# Choosing the delay τ for a HYSCORE ridge

The task is to pick one delay that keeps a cross-peak ridge visible for field angles from 20° to 70°. The ridge is calculated with ideal pulses for a model $^{29}$Si nucleus, axially coupled to an electron spin at 346 mT. Its two nuclear frequencies, one for each electron spin state, vary with angle: $\nu_-$ falls from 5.13 to 3.33 MHz between 0° and 90°, while $\nu_+$ rises from 0.73 to 2.53 MHz.

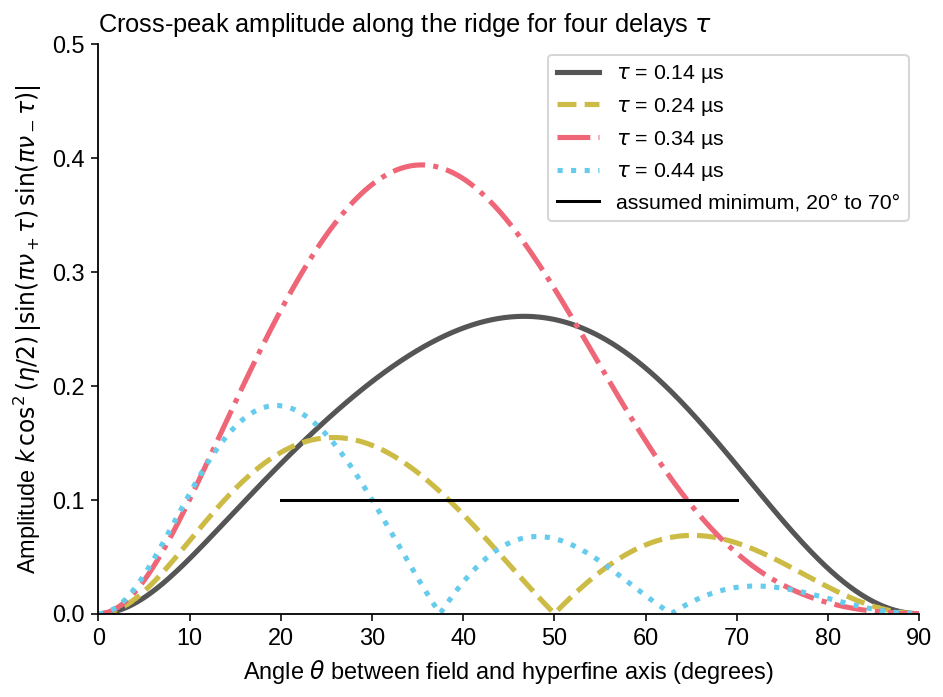

1. **All four curves vanish at both edges.** There the nuclear fields of the two electron states are collinear. The angle $\eta$ between them no longer mixes the nuclear states, and the modulation depth $k=\sin^2\eta$ is zero. No delay can recover these ends.

2. **The yellow and light blue curves also touch zero in between.** These blind spots belong to the delay: a peak disappears when $\nu_+\tau$ or $\nu_-\tau$ is a whole number. The yellow zero marks the angle where $\nu_-=1/0.24=4.17$ MHz. The two light blue zeros have different origins: the left one is $\nu_-\tau=2$, the right one $\nu_+\tau=1$.

3. **The salmon curve has no such gap, although its delay is longer than the yellow one's.** Blind spots are avoided in windows of delay. Below $1/5.13=0.19$ µs neither product reaches 1. Between $1/3.33=0.30$ µs and $2/5.13=0.39$ µs, $\nu_-\tau$ stays between 1 and 2 while $\nu_+\tau$ stays below 1. Dark grey lies in the first window, salmon in the second.

4. **Salmon is much the stronger near its maximum.** Compare it with dark grey at 35°: the ratio is about 1.7. If noise averages down as the square root of the number of scans, salmon needs about a third as many there for the same signal-to-noise ratio.

5. **Salmon drops through the black bar before the bar ends.** Towards 90° both of its products approach 1, so both sines shrink together. The cost is larger than the few lost degrees suggest. Squared frequencies are linear in $\cos^2\theta$, and the perpendicular coupling is found by extrapolating them to $\cos^2\theta=0$. Starting from 70°, that distance is 0.12. Take $\cos^2\theta$ at the salmon crossing instead, and the extrapolation is about half as long again.

**The choice.** For the whole range with one delay, take the only curve that clears the bar from end to end. If just the part below about 50° matters, take 0.34 µs. With time for two delays, combine these two: each is strong where the other is weaker.

The bar at 0.1 is an assumed requirement, and the curves omit the number of centres at each angle in a powder. For other couplings or fields, recalculate the windows from the new frequency ranges before setting $\tau$.